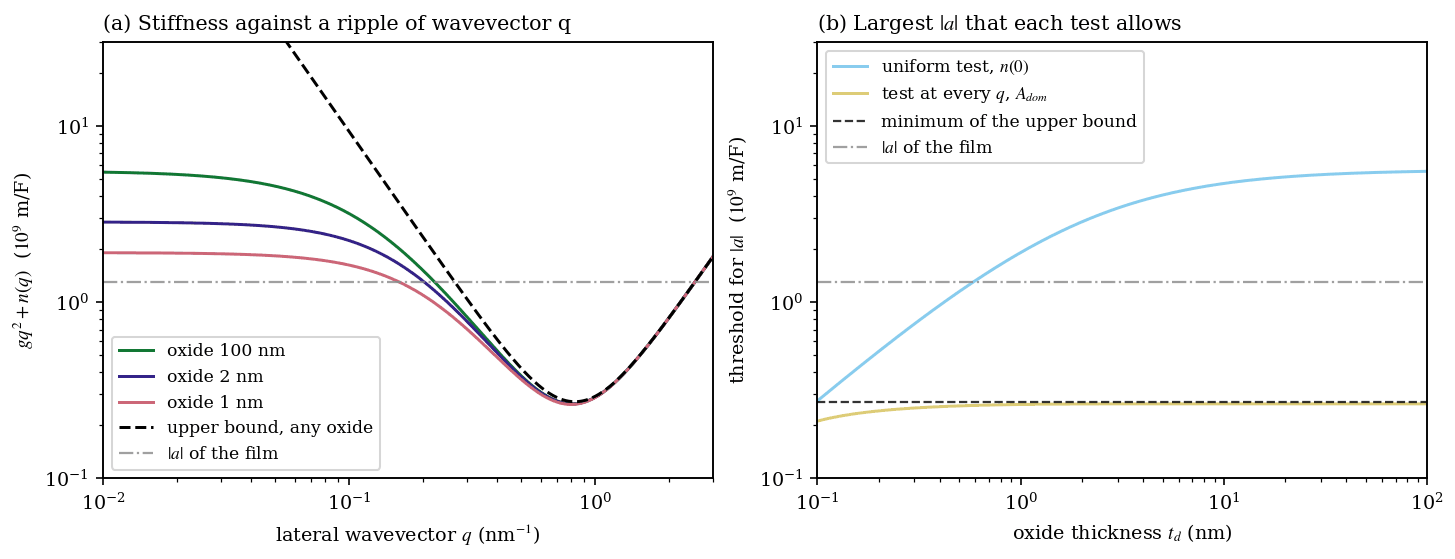

A model ferroelectric film, 10 nm thick, lies on silicon oxide between ideal metal electrodes at zero voltage. It starts unpolarized. Its drive to polarize is $|a|$, the grey line in panel (a). Two costs oppose a polarization ripple of wavevector $q = 2\pi/\text{period}$, and each solid curve is their sum:

- **X:** neighbouring regions are polarized differently along the film.
- **Y:** bound charges create an opposing electric field.

**Task.** Which cost dominates on each side of the valley? Can a thicker oxide keep the film unpolarized?

**Reasoning.** Start on the right. From $q = 2$ to $3\ \text{nm}^{-1}$ the curves rise from about 0.8 to 1.8, close to the factor $1.5^2 = 2.25$. A cost growing as $q^2$ punishes rapid variation: this is X.

The falling side is therefore Y. In a short ripple, opposite charges sit close together, so their field closes sideways over a short distance and costs little.

Now follow the three colours down from the left. They start far apart, then draw together before the valley floor, while Y still dominates. Most electric flux now turns sideways within the high-permittivity film, so extra oxide hardly matters.

Compare the floor with the grey line. Thicker oxide strengthens resistance to uniform polarization, but ripples in the valley still grow. The unpolarized state is unstable, and $2\pi/q$ at the floor gives the period of its weakest point.